# Avalanche multiplication noise in the drain and substrate currents of an InGaAs MOSFET

Near the drain, channel electrons can create electron–hole pairs. The extra electrons leave through the drain and the holes leave through the substrate contact. I want the low-frequency noise spectra of both currents, given the current and the noise that the channel delivers before multiplication.

## Premises and conventions

The device is an n-channel MOSFET in saturation with a p-type body. I split it at a plane $x=0$ near the drain: the channel lies on the source side, and the ionisation region $0<x<\ell$ on the drain side.

1. Electrons cross $x=0$ towards the drain only. Their mean current is $I_0$. The noise spectrum of this unmultiplied current is $S_0(f)$. The arrival times may be correlated, so $S_0$ need not equal $2qI_0$.
2. Electrons ionise and holes do not. An electron at $x$ creates a pair in the next $dx$ with probability $\alpha(x)\,dx$, independently of its history and of all other electrons. A newly created electron obeys the same rule.
3. All electrons leaving the region reach the drain contact, and all created holes reach the substrate contact. Nothing recombines, and the gate carries no current.
4. The terminals are held at fixed voltages, and the holes on their way to the contact do not alter the channel current. Avalanche therefore leaves $I_0$ and $S_0$ unchanged.
5. The frequency $f$ is low enough that the phase $2\pi f t$ hardly changes during the transit of one electron and its offspring. Each event then acts as a charge pulse at a single instant.

Here $q>0$ is the elementary charge. The drain current $I_d$ is positive into the device; the substrate current $I_{sub}$ and the source current are positive out of it. With these signs, $I_d$ is the sum of the other two.

One injected electron gives $G$ electrons at the drain, itself included, and $K=G-1$ holes at the substrate contact. $G$ is random. I write $M=\langle G\rangle$ for its mean and $\varepsilon=M-1=\langle K\rangle$ for the mean number of pairs. The symbol $M$ is thus a number without variance; the variance belongs to $G$.

All spectra are one-sided. For a current $i(t)$ observed over a window $T_w$,
$$S(f)=\lim_{T_w\to\infty}\frac{2}{T_w}\left\langle\left|\int_0^{T_w} i(t)\,e^{-2\pi i f t}\,dt\right|^2\right\rangle ,\qquad f T_w=1,2,3,\dots$$
Because $fT_w$ is a nonzero integer, the constant mean current integrates to zero, and I need not subtract it.

## Step 1: the distribution of the gain

I follow one injected electron. Let $P_n(x)$ be the probability that $n$ electrons of its family pass the position $x$. The family grows from $n$ to $n+1$ in $dx$ with probability $n\alpha\,dx$, since each of the $n$ electrons can ionise. State $n$ is fed from $n-1$ and drained towards $n+1$:
$$\frac{dP_n}{dx}=\alpha(x)\left[(n-1)P_{n-1}-nP_n\right],\qquad P_1(0)=1 .$$

The position enters through $\alpha\,dx$ alone, so I change the variable to
$$u(x)=\int_0^x\alpha(x')\,dx' ,\qquad \frac{dP_n}{du}=(n-1)P_{n-1}-nP_n .$$

For $n=1$ this gives $P_1=e^{-u}$. Each further $P_n$ then follows from a first-order linear equation with $P_n(0)=0$, so the solution is unique. I claim
$$P_n=e^{-u}\left(1-e^{-u}\right)^{n-1}.$$
To check it, I set $p=e^{-u}$, so that $dp/du=-p$. The left side becomes
$$\frac{dP_n}{du}=-p(1-p)^{n-1}+(n-1)p^2(1-p)^{n-2}.$$
On the right side I split $n=(n-1)+1$:
$$(n-1)p(1-p)^{n-2}\left[1-(1-p)\right]-p(1-p)^{n-1},$$
which is the same expression. The initial condition holds too, because $1-e^{-u}$ vanishes at $u=0$. The gain is geometrically distributed, and all its moments are finite.

## Step 2: mean and variance

I multiply the equation for $P_n$ by $n$ and sum. Shifting the index in the first term gives
$$\frac{d\langle n\rangle}{du}=\sum_n\left[(n+1)n-n^2\right]P_n=\langle n\rangle .$$
With $\langle n\rangle=1$ at $u=0$, the mean gain at the end of the region is
$$M=e^{u(\ell)}=\exp\int_0^{\ell}\alpha(x)\,dx .$$

Multiplying by $n^2$ instead gives
$$\frac{d\langle n^2\rangle}{du}=\sum_n\left[(n+1)^2n-n^3\right]P_n=2\langle n^2\rangle+\langle n\rangle .$$
I insert $\langle n\rangle=e^u$ and multiply by $e^{-2u}$:
$$\frac{d}{du}\left(e^{-2u}\langle n^2\rangle\right)=e^{-u}.$$
Integration from $0$, where $\langle n^2\rangle=1$, gives $e^{-2u}\langle n^2\rangle=2-e^{-u}$. At $x=\ell$ this means
$$\langle G^2\rangle=2M^2-M,$$
and therefore
$$\boxed{\operatorname{var}G=\langle G^2\rangle-M^2=M(M-1)}$$

The shape of $\alpha(x)$ has dropped out. Under premise 2, two field profiles with the same integral of $\alpha$ give the same mean and the same variance. Since $K$ differs from $G$ by a constant, $\operatorname{var}K=M(M-1)$ as well.

## Step 3: from random gains to spectra

Let the injected electrons cross $x=0$ at times $t_k$. There are $N$ of them in the window, with $\langle N\rangle=I_0T_w/q$. By premise 5 the injected current is $q\sum_k\delta(t-t_k)$. With the phase factors $a_k=e^{-2\pi i f t_k}$, the definition of the spectrum gives
$$S_0=\lim_{T_w\to\infty}\frac{2q^2}{T_w}\left\langle\left|\sum_k a_k\right|^2\right\rangle .$$

Now let each arrival deliver a charge $qg_k$ to some terminal, where $g_k$ is a function of the gain $G_k$. I first hold the arrival times fixed and average over the gains:
$$\left\langle\left|\sum_k g_ka_k\right|^2\right\rangle_{G}=\sum_{j,k}\langle g_jg_k\rangle\,a_ja_k^* .$$
For $j\neq k$ the gains are independent, and $\langle g_jg_k\rangle=\langle g\rangle^2$. For $j=k$ the average is $\langle g\rangle^2+\operatorname{var}g$, and $|a_k|^2=1$. The $\langle g\rangle^2$ terms combine into a complete double sum, while each of the $N$ diagonal terms leaves one variance:
$$\left\langle\left|\sum_k g_ka_k\right|^2\right\rangle_{G}=\langle g\rangle^2\left|\sum_k a_k\right|^2+N\operatorname{var}g .$$

Next I average over the arrival times and multiply by $2q^2/T_w$. The first term becomes $\langle g\rangle^2S_0$. The second becomes $2q^2(I_0/q)\operatorname{var}g$. Hence
$$S_g(f)=\langle g\rangle^2S_0(f)+2qI_0\operatorname{var}g .$$

The first term is channel noise passed on with the mean gain. The second is new noise, and it is white within the frequency range of premise 5, because each electron draws its gain afresh. The arrival statistics enter the second term through the mean rate alone, so correlated arrivals do not suppress it.

The same steps with two charges $g$ and $h$ per arrival give the cross-spectrum
$$S_{gh}=\langle g\rangle\langle h\rangle S_0+2qI_0\operatorname{cov}(g,h),$$
which is real.

## Step 4: drain and substrate

For the drain, $g=G$, with mean $M$. For the substrate, $g=K=G-1$, with mean $M-1$. Both have the variance $M(M-1)$. The mean currents are
$$I_d=MI_0,\qquad I_{sub}=(M-1)I_0,$$
and the spectra are
$$\boxed{S_{id}=M^2S_0+2qI_0\,M(M-1)}$$
$$\boxed{S_{isub}=(M-1)^2S_0+2qI_0\,M(M-1)}$$

Since $\operatorname{cov}(G,G-1)=\operatorname{var}G$, the cross-spectrum is
$$S_{d,sub}=M(M-1)\left(S_0+2qI_0\right).$$

The source current must equal the drain current minus the substrate current at every instant. Its spectrum follows as
$$S_{id}+S_{isub}-2S_{d,sub}=\left[M-(M-1)\right]^2S_0=S_0 .$$
The gain noise cancels, as premise 4 demands. The cancellation also shows that the two gain terms must not be treated as independent sources: they are one fluctuation seen at two terminals.

For uncorrelated (Poisson) arrivals, $S_0=2qI_0$, and the drain result becomes
$$S_{id}=2qI_0M^2\left(2-\frac1M\right).$$
The factor in brackets is the excess noise factor $\langle G^2\rangle/M^2$. It rises from 1 at $M=1$ towards 2 at large $M$.

## Step 5: a check with correlated arrivals

I want to test the boxed spectra where $S_0$ differs from $2qI_0$. I divide time into slots of length $\tau$ and let each slot contain one electron with probability $r$, or none, independently of the other slots. Then $I_0=qr/\tau$. The number in one slot has variance $r(1-r)$. Independent slots add their variances, and at the chosen frequencies (with $f\tau$ not an integer) the mean contributions cancel, so
$$S_0=\frac{2q^2}{\tau}r(1-r)=2qI_0(1-r).$$

The drain charge from one slot, in units of $q$, has the second moment $r\langle G^2\rangle$ and the mean $rM$. Directly from these,
$$S_{id}=\frac{2q^2}{\tau}\left[r\langle G^2\rangle-r^2M^2\right]=2qI_0\left[2M^2-M-rM^2\right].$$
The bracket equals $M^2(1-r)+M(M-1)$, which reproduces the boxed drain spectrum. For the substrate, $\langle K^2\rangle=\operatorname{var}K+(M-1)^2$, and the same calculation gives
$$S_{isub}=2qI_0\left[M(M-1)+(1-r)(M-1)^2\right],$$
again in agreement.

## Step 6: weak avalanche

I measure the channel noise by the ratio $F_0=S_0/(2qI_0)$. Dividing the substrate spectrum by $2qI_{sub}=2qI_0(M-1)$ gives
$$\frac{S_{isub}}{2qI_{sub}}=M+(M-1)F_0=1+\varepsilon(1+F_0).$$
For $M\to1$ at fixed $F_0$ this tends to 1:
$$S_{isub}\to2qI_{sub}.$$
The substrate current then shows full shot noise, whatever the fixed value of $F_0$. The condition for being near this limit is $\varepsilon(1+F_0)\ll1$. If $S_0$ grows towards low frequency, $F_0$ grows with it, and a small $\varepsilon$ alone is not sufficient.

The drain behaves differently. Expanding its spectrum with $M=1+\varepsilon$ gives
$$S_{id}-S_0=2qI_{sub}+2\varepsilon S_0+\varepsilon^2\left(S_0+2qI_0\right).$$
To first order in $\varepsilon$, the added drain noise is the shot noise of the substrate current plus $2\varepsilon S_0$ from amplified channel noise. Adding $2qI_{sub}$ alone would miss the second part.

## Step 7: how much depends on the branching rule?

A small band gap lowers the energy needed for a pair, but energy can still limit the number of pairs. Suppose an electron enters without kinetic energy, gains energy from the field alone, and falls through a voltage $V_a$ with $qV_a<2E_g$. Each pair costs at least the gap $E_g$. After one ionisation, less than $E_g$ is left for any member of the family, so $K$ is 0 or 1. Premise 2 ignores this bookkeeping, and I want to know which part of the result survives without it.

For any gain law, $K$ is a non-negative integer, so $K^2\ge K$. Taking means gives
$$\operatorname{var}K\ge\varepsilon-\varepsilon^2,$$
with equality when $K$ takes the values 0 and 1 alone. A second law comes from letting the injected electron ionise at a fixed rate while its offspring do not. Then $K$ is Poisson distributed. At equal mean $\varepsilon$ I can now compare:

| Gain law | $\operatorname{var}K$ |
|---|---|
| at most one pair | $\varepsilon(1-\varepsilon)$ |
| injected electron alone ionises | $\varepsilon$ |
| all electrons ionise (premise 2) | $\varepsilon(1+\varepsilon)$ |

The three agree to first order in $\varepsilon$. Since Step 3 used nothing about the gain law except independence between arrivals, all three give $S_{isub}\to2qI_{sub}$ for weak avalanche. The three variances differ in their $\varepsilon^2$ terms, whose coefficients are $-1$, $0$ and $1$ in the order of the table.

## Numerical illustration: a small-gap InGaAs model

I take a model InGaAs MOSFET at 300 K. Its parameters are assumed, and the results belong to this model. The unmultiplied current is an assumed 1 mA. For the channel noise I assume the thermal form
$$S_0=4k_BT\gamma g_{d0},$$
with an assumed noise factor $\gamma=$ 1 and an assumed zero-bias channel conductance $g_{d0}=$ 5 mA/V.

To let the gap enter, I assume a uniform field $\mathcal E$ and the ionisation rate
$$\alpha=\frac1\lambda\exp\left(-\frac{E_g}{q\mathcal E\lambda}\right).$$
The assumed values are $E_g=$ 0.75 eV, $\mathcal E=$ 1.5 × 10⁵ V/cm, $\lambda=$ 10 nm and $\ell=$ 200 nm. The voltage across the region is $\mathcal E\ell=$ 3.00 V. This exceeds $2E_g/q$, so the energy argument of Step 7 does not restrict the family to one pair. I keep premise 2 as the model's gain law.

The integral of $\alpha$ is $\alpha\ell=$ 0.135, and the mean gain is $M=e^{\alpha\ell}=$ 1.144. The other quantities follow by insertion:

| Quantity | Value | Unit |
|---|---|---|
| $I_d=MI_0$ | 1.14 | mA |
| $I_{sub}=(M-1)I_0$ | 0.144 | mA |
| $S_0$ | 8.28 × 10⁻²³ | A²/Hz |
| $2qI_0$ | 3.20 × 10⁻²² | A²/Hz |
| $2qI_0M(M-1)$ | 5.29 × 10⁻²³ | A²/Hz |
| $S_{id}$ | 1.61 × 10⁻²² | A²/Hz |
| $S_{isub}$ | 5.46 × 10⁻²³ | A²/Hz |
| $2qI_{sub}$ | 4.62 × 10⁻²³ | A²/Hz |
| $S_{d,sub}$ | 6.66 × 10⁻²³ | A²/Hz |

The drain current has grown by the factor 1.14, but the drain noise spectrum has grown by the factor 1.95. Amplification of the channel noise accounts for a factor $M^2=$ 1.31; the rest is gain noise.

In the substrate current the gain noise dominates: its share of $S_{isub}$ is 0.968. With $F_0=$ 0.259, the ratio to shot noise is
$$\frac{S_{isub}}{2qI_{sub}}=1+\varepsilon(1+F_0),$$
which gives 1.18. If each electron could make at most one pair at the same $M$, Step 7 would give $1-\varepsilon+\varepsilon F_0=$ 0.893 instead. The two gain laws thus fall on opposite sides of the shot-noise value in this model.

Finally, I change the gap alone, to an assumed 1.5 eV. The larger exponent reduces $\alpha$, and $M-1$ falls from 0.144 to 9.08 × 10⁻⁴. The ratio $S_{isub}/(2qI_{sub})$ becomes 1.0011, closer to its weak-avalanche limit. In this model the small gap therefore raises the substrate current and moves its noise further above $2qI_{sub}$.

$E_g$ is varied in the plot of $S_{isub}/(2qI_{sub})$ for the three gain laws of Step 7, compared at equal $\varepsilon$, with $\mathcal E=$ 1.5 × 10⁵ V/cm, $\lambda=$ 10 nm, $\ell=$ 200 nm and $F_0=$ 0.259 held fixed. Towards large gaps all three curves approach the shot-noise value 1. Towards small gaps they separate: the ratio rises above 1 for the two laws that allow several pairs, and falls below 1 if each electron can make at most one.

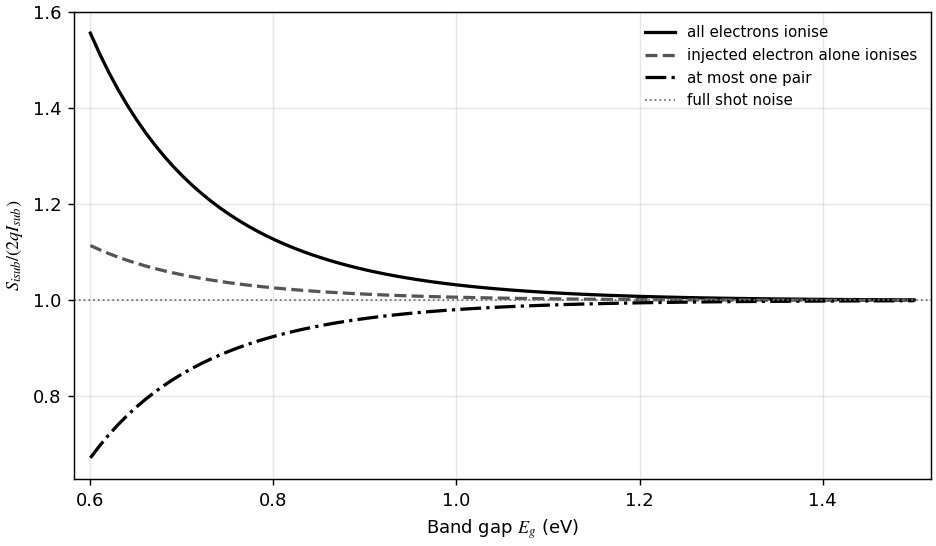

